# The area rule for oxide formation energies and the oxygen dissolved in the metal

The formation energy of an oxide, per mole of metal, is half the signed area under the curve of oxygen potential against oxygen content. The first attempt below to evaluate this area is **wrong**, because it leaves out the oxygen dissolved in the metal.

## Conventions and model

A vanadium layer exchanges oxygen with an ideal process gas at $T$ = 900 K and reaches equilibrium at each composition. An inert diluent holds the total pressure at the standard pressure $p_0=1$ bar. No vanadium leaves the layer, and surface, interface and strain energies are left out.

Let $z$ be the overall number of moles of O per mole of V in the layer. The oxygen potential, per mole of O₂, is

$$g=RT\ln\frac{p_{\mathrm{O_2}}}{p_0},$$

with $R$ the gas constant. Let $G(z)$ be the Gibbs energy of the layer per mole of V, measured from oxygen-free metal plus $z/2$ moles of O₂ at $p_0$. Then $G(0)=0$, and $G(x)$ is the formation energy of $\mathrm{VO}_x$ per mole of V.

The phases and parameters are assumed, so the results belong to a model and are not data for real vanadium. The model has four oxides of fixed composition $x_i$ with assumed formation energies $G_i$. Its metal has an assumed $m$ = 3 equivalent interstitial sites per V atom, which oxygen occupies at random and without interaction. The assumed Gibbs energy of solution, counted from O₂ at $p_0$ and excluding the entropy of mixing, is $\varepsilon$ = −325 kJ per mole of O.

Each pair of neighbouring phases coexists at one potential $g_i$, a plateau of the curve $g(z)$. The tabulated plateaus follow from the model, as derived below.

| $i$ | Oxide | $x_i$ | Assumed $G_i$ (kJ/mol V) | Coexisting pair | $g_i$ (kJ/mol O₂) |
|---|---|---|---|---|---|
| 1 | VO | 1 | −350 | metal, VO | -698.25 |
| 2 | V₂O₃ | 3/2 | −495 | VO, V₂O₃ | -580.00 |
| 3 | VO₂ | 2 | −555 | V₂O₃, VO₂ | -240.00 |
| 4 | V₂O₅ | 5/2 | −585 | VO₂, V₂O₅ | -120.00 |

The problem is to recover the formation energies from the plateaus, with the assumed $G_i$ as the check.

## The wrong attempt

1. Adding $dz$ moles of O takes $dz/2$ moles of O₂ from the gas, so $dG=\tfrac12 g\,dz$.
2. While two solid phases coexist at fixed temperature and pressure, $g$ is constant.
3. The metal stays pure until VO appears, so the first plateau runs from $z=0$ to $z=1$.
4. The area is therefore a sum of rectangles. With $x_0=0$, the formation energy of oxide $n$ is taken to be

$$W_n=\frac12\sum_{i=1}^{n}(x_i-x_{i-1})\,g_i. \tag{1}$$

For V₂O₅ this gives the **wrong answer** $W_4=\tfrac12 g_1+\tfrac14(g_2+g_3+g_4)$ = -584.12 kJ per mole of V. Step 3 also gives the wrong prediction that any gas with $g<g_1$ reduces the layer to oxygen-free metal.

## The symptom

The sums fail to return the formation energies from which the model was built:

| Oxide | Wrong $W_n$ (kJ/mol V) | $W_n-G_n$ (kJ/mol V) |
|---|---|---|
| VO | -349.12 | 0.876 |
| V₂O₃ | -494.12 | 0.876 |
| VO₂ | -554.12 | 0.876 |
| V₂O₅ | -584.12 | 0.876 |

**Every oxide misses by the same amount per mole of V.** The differences between oxides are thus right, and the defect lies in the stretch that all four sums share, $0<z<1$.

A faulty value of $g_1$ would also shift all four sums equally, so a second check is needed. With the ideal entropy of mixing of filled and empty sites, the metal phase, labelled $\alpha$, has

$$G_\alpha(z)=\varepsilon z+RT\left[z\ln\frac zm+(m-z)\ln\left(1-\frac zm\right)\right]. \tag{2}$$

For small $z$, $G_\alpha/z$ approaches $\varepsilon+RT[\ln(z/m)-1]$, which falls without bound as $z\to0$. Whatever finite value $g_1$ has, a sufficiently dilute solution therefore lies below the attempt's straight line $G=\tfrac12 g_1z$. At $z$ = 0.01 it lies lower by 260 J per mole of V. Equilibrium minimises $G$ at given $z$, so that line cannot be the equilibrium curve, and no adjustment of $g_1$ repairs it.

## The faulty line

Step 3 is at fault. The first oxygen dissolves in the metal, and in this single phase $g$ varies with $z$. The first plateau begins at the solubility limit $z_s$, where the metal is saturated. The attempt replaced the rising curve on $0<z<z_s$ by the plateau that lies above it.

## The mended derivation

**Area rule.** Equilibrium with the gas sets the chemical potential of O atoms, measured from the chosen reference, to $g/2$. At fixed temperature, pressure and amount of V, this potential equals $dG/dz$. Integration from the oxygen-free metal gives

$$\boxed{G(x)=\frac12\int_0^x RT\ln\frac{p_{\mathrm{O_2}}(z)}{p_0}\,dz.} \tag{3}$$

**Metal branch.** Differentiating (2) gives

$$g_\alpha(z)=2\varepsilon+2RT\ln\frac{z}{m-z}. \tag{4}$$

The logarithmic divergence at $z=0$ is integrable, so (3) converges. Let $a$ be the activity of V relative to the pure metal. Euler's relation, $G=RT\ln a+\tfrac12 zg$, combined with (2) and (4), yields

$$RT\ln a(z)=mRT\ln\left(1-\frac zm\right). \tag{5}$$

**Plateaus.** Coexisting phases share both chemical potentials. Applying Euler's relation to VO with the potentials of the saturated metal gives

$$G_1=RT\ln a(z_s)+\tfrac12 g_\alpha(z_s). \tag{6}$$

The right side has the derivative $\tfrac12(1-z_s)\,g_\alpha'(z_s)$, which is positive for $0<z_s<1$, so the root in this interval is unique. It is $z_s$ = 0.115, with $a_s=a(z_s)$ = 0.890 and $g_1=g_\alpha(z_s)$. For two neighbouring oxides, subtracting their Euler relations gives

$$g_i=\frac{2(G_i-G_{i-1})}{x_i-x_{i-1}},\qquad i=2,3,4.$$

The plateaus rise with $i$, so $G(z)$ is convex and each oxide has a range of stability.

**Total area.** Splitting (3) at $z_s$ and at the oxide compositions gives

$$G_n=\frac12\int_0^{z_s}g_\alpha\,dz+\frac12(1-z_s)\,g_1+\frac12\sum_{i=2}^{n}(x_i-x_{i-1})\,g_i. \tag{7}$$

The first term is $G_\alpha(z_s)=RT\ln a_s+\tfrac12 z_sg_1$. Its second part fills out the first rectangle to full width, leaving

$$\boxed{G_n=RT\ln a_s+\frac12\sum_{i=1}^{n}(x_i-x_{i-1})\,g_i.} \tag{8}$$

For V₂O₅ the three terms of (7) are -40.97, -309.03 and -235.00 kJ per mole of V. Their total, -585.00 kJ per mole of V, reproduces $G_4$.

**Weighted sum.** The potentials of the stepwise reduction from V₂O₅ to saturated metal therefore obey

$$\tfrac12 g_1+\tfrac14(g_2+g_3+g_4)=G_4-RT\ln a_s.$$

By (6), $a_s$ does not depend on $G_2$ or $G_3$. Changing either of these moves two adjacent plateaus in opposite directions and leaves the weighted sum fixed, provided the plateaus keep their order.

## The size of the error

**Formation energy.** Subtracting (8) from (1) gives the same excess for every oxide:

$$\delta=W_n-G_n=-RT\ln a_s=-mRT\ln\left(1-\frac{z_s}{m}\right). \tag{9}$$

It is positive, so the attempt makes each oxide appear less stable than it is, and it tends to $RTz_s$ for small solubility. In the model, $\delta$ = 0.876 kJ per mole of V, the offset found in the symptom. This is 0.25 % of $|G_1|$ and 0.15 % of $|G_4|$, or 1.75 kJ per mole of V₂O₅.

Compared with the attempt's flat line $g=g_1$, the equilibrium potential lies lower throughout the metal branch, as plotted for $T$ = 900 K, $m$ = 3 and $\varepsilon$ = −325 kJ per mole of O. It rises according to (4) and joins the plateau only at $z_s$ = 0.115. Half the area between the two curves, taken from $z=0$ to $z_s$, is the error $\delta$ = 0.876 kJ per mole of V that all four sums share.

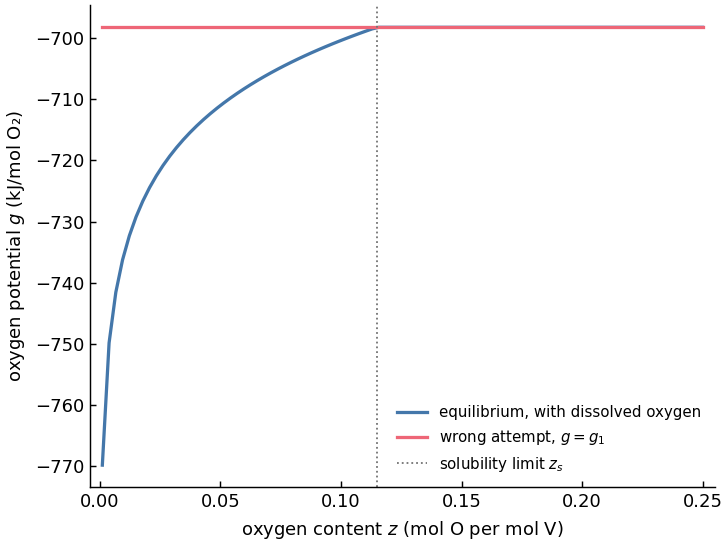

Starting the first plateau at $z_s$ while still omitting the metal branch makes the error larger. That drops the whole first term of (7), an error of 41.0 kJ per mole of V.

**Reduction pressure.** Used in reverse, (1) predicts $g_1=2G_1$, whereas (8) gives $g_1=2G_1+2\delta$. The oxygen pressure at which VO reduces to metal is thus higher than the attempt predicts by the factor $e^{2\delta/RT}=a_s^{-2}$ = 1.26.

**Residual oxygen.** Solving (4) for $z$ gives the oxygen content of the metal below the first plateau:

$$z=\frac{m}{1+\exp[(\varepsilon-g/2)/RT]}.$$

With the oxygen pressure a factor of 100 below the plateau, the model layer retains $z$ = 0.0119, where the attempt predicts zero. Reaching a target content $z_t$ requires

$$\frac{p_{\mathrm{O_2}}}{p_1}=\left[\frac{z_t\,(m-z_s)}{z_s\,(m-z_t)}\right]^2,$$

where $p_1$ is the pressure of the first plateau. For $z_t$ = 0.0001 this ratio is 7.0 × 10⁻⁷. In a hydrogen anneal at fixed temperature, the law of mass action makes $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ proportional to $p_{\mathrm{O_2}}^{1/2}$. To meet the target, the water-to-hydrogen ratio must therefore be lower by a factor of 1200 than the ratio that just removes the last VO.